Enhanced substrate coupling after charge redistribution in a carbon-doped buffer

Statement

A two-dimensional electron gas (2DEG) of unbiased sheet density n_s lies on an undoped layer of thickness d_u, a carbon-doped layer of thickness d_C and a blocking layer of thickness d_b, in that order, above a conducting substrate. All three layers have permittivity ε. Write L = d_u + d_b and D = L + d_C, and let q be the elementary charge.

If the carbon-doped layer has conductivity σ and its boundaries block current, its field under a constant substrate bias decays to zero with the time constant τ = εD/(σL). The substrate-to-2DEG capacitance per unit area rises from C₀ to C∞,

C₀ = ε/D,  C∞ = ε/L,  (1)

and the bias that empties the 2DEG falls from V₀ to V∞,

V₀ = q n_s D/ε,  V∞ = q n_s L/ε.  (2)

Premises and conventions

The stack is one-dimensional. The undoped and blocking layers are insulators. The carbon-doped layer is uniform, ohmic, neutral as a whole and field-free before the bias is applied. It can supply the charge that collects at its faces, and this charge is treated as two sheets. The 2DEG is a grounded conducting sheet as long as its density n is positive, and the field above it is held fixed.

At t = 0 the substrate is stepped to the potential −V, with V > 0. Fields count positive toward the substrate. Fields and charges are changes from the unbiased state, so the fixed polarisation charges drop out. The fields in the three layers are E_u, E_C and E_b. The upper face of the carbon-doped layer carries the charge −Q per unit area and the lower face +Q, with Q = 0 at t = 0.

Gauss's law at the two faces, the voltage sum, charge conservation at a blocking face and Gauss's law at the 2DEG give

ε(E_u − E_C) = Q,  ε(E_b − E_C) = Q,  (3)

E_u d_u + E_C d_C + E_b d_b = V,  (4)

dQ/dt = σE_C,  (5)

q(n_s − n) = εE_u.  (6)

Capacitance here means the charge removed from the 2DEG per unit area and unit bias, C = εE_u/V.

The example is a model buffer for 650 V with d_C = 3 µm. Its assumed parameters are d_u = 0.3 µm, d_b = 1.7 µm, a relative permittivity of 10, n_s = 1.0 × 10¹³ cm⁻² and σ = 1.0 × 10⁻¹³ S/cm. Thus L = 2.0 µm and D = 5.0 µm. All numerical results belong to this model.

A wrong attempt

The following argument for the relaxed state is wrong.

Line 1. The two sheets are equal and opposite, so E_u = E_b by (3).

Line 2. The voltage sum (4) becomes E_u L + E_C d_C = V.

Line 3. The layers have equal permittivity, so the carbon-doped layer keeps its share of the bias: E_C = V/D.

Line 4. Then E_u = (V − V d_C/D)/L = V/D.

Line 5. By (6), the relaxed capacitance is ε/D and depletion requires q n_s D/ε = 905 V. At 650 V the channel retains 2.82 × 10¹² cm⁻² indefinitely. (Wrong.)

The symptom

A relaxed state is stationary, so dQ/dt must vanish. With the field of line 3, equation (5) gives dQ/dt = σV/D: a steady current runs into faces that cannot pass it, and their charge grows without bound. Yet the fields of lines 3 and 4, inserted in (3), give Q = 0 at every time. The attempt contradicts charge conservation.

Its energy balance fails too. The layer would produce Joule heat at the rate σ(V/D)²d_C per unit area, while the stored field energy stays constant and the supply, with n constant, delivers no current.

The faulty line

Line 3 keeps a field in the conducting layer after that layer has relaxed. Equal permittivities imply equal fields when the faces are uncharged, which is the state just after the step. In the stationary state, (5) requires σE_C = 0. For σ > 0 the line must read E_C = 0.

The mended derivation

Lines 1 and 2 stand. With E_C = 0 they give E_u = E_b = V/L. Equation (6) then gives C∞ = ε/L, and setting n = 0 gives V∞ = q n_s L/ε.

To show that this state is reached, solve (3) and (4) for arbitrary Q:

E_C = (V − QL/ε)/D,  E_u = E_b = (V + Q d_C/ε)/D.  (7)

Equation (5) becomes

dQ/dt = σV/D − Q/τ,  τ = εD/(σL).  (8)

Its solution with Q = 0 at t = 0, and the fields that follow from (7), are

Q = (εV/L)[1 − exp(−t/τ)],

E_C = (V/D) exp(−t/τ),

E_u = (V/L)[1 − (d_C/D) exp(−t/τ)].  (9)

At t = 0 the field under the 2DEG is V/D, which gives C₀ and V₀. As t → ∞ it rises to V/L, which gives C∞ and V∞. This proves (1) and (2). The wrong attempt has assigned the initial values to the final state.

Both symptoms are gone. The current σE_C dies away and leaves the finite charge Q = εV/L. During the relaxation the supply does the work (C∞ − C₀)V² per unit area. Half of it raises the field energy from C₀V²/2 to C∞V²/2. The other half equals the Joule heat, σ(V/D)²d_C τ/2 = εV²d_C/(2LD).

The relaxation runs to completion with n > 0 if V < V∞. For V∞ < V < V₀ the channel survives the step but empties when εE_u reaches q n_s. By (9) this happens at

t* = τ ln[(d_C/D)/(1 − V∞/V)].  (10)

At t* the premise of a conducting 2DEG ends, and with it the range of (9).

The redistributed charge also causes current collapse. Let the stack relax at V < V∞, and then step the bias back to zero. Q is continuous across the step, so (7) leaves E_u = Q d_C/(εD) = V d_C/(LD). For constant mobility the sheet resistance is inversely proportional to n. Its ratio to the unstressed value just after the step is therefore

R_dyn/R₀ = n_s/n = 1/[1 − (V/V∞)(d_C/D)].  (11)

By (8) with zero bias, the electron deficit then decays as exp(−t/τ). The wrong attempt has Q = 0 and predicts no collapse.

Size of the error

The attempt underestimates the relaxed capacitance and overestimates the depletion voltage by the same factor, D/L = 1 + d_C/L, which is 2.5 in the model buffer.

Relaxed capacitance: wrong 1.77 nF/cm², correct 4.43 nF/cm².

Depletion voltage: wrong 905 V, correct 362 V.

The excess, q n_s d_C/ε = 543 V, is the voltage that the attempt drops across a layer that is in fact field-free.

The plot below shows the channel density n/n_s of the model buffer against the bias, from (6) and (9), at t = 0, at t = τ and after full relaxation. The wrong attempt keeps the line for t = 0, which reaches zero at V₀ = 905 V, whereas the true line steepens with time until it reaches zero at V∞ = 362 V. A bias between these two values leaves electrons in the channel just after the step but empties it later.

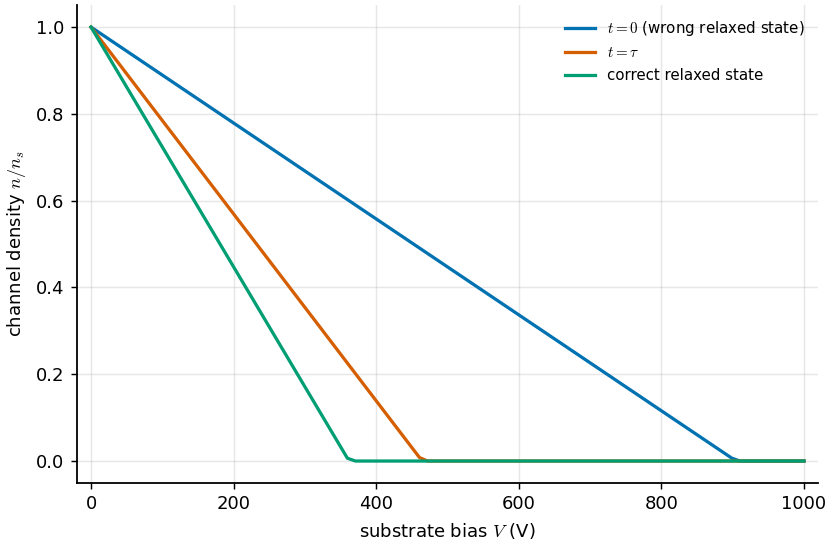

At 650 V the error reverses the conclusion. The attempt leaves 28 % of the electrons in the channel. The mended solution, with τ = 22.1 s, empties the channel after t* = 6.70 s.

At a lower bias of 300 V, which is below V∞, the attempt gives a relaxed density of 6.68 × 10¹² cm⁻² against the correct 1.71 × 10¹² cm⁻². When this bias is removed, (11) gives R_dyn/R₀ = 1.99, where the attempt gives 1.

Since V∞ does not contain d_C, a thicker carbon-doped layer does not raise the relaxed depletion voltage. To keep electrons in the model channel at 650 V after relaxation, the two insulating layers must together be thicker than εV/(q n_s) = 3.59 µm.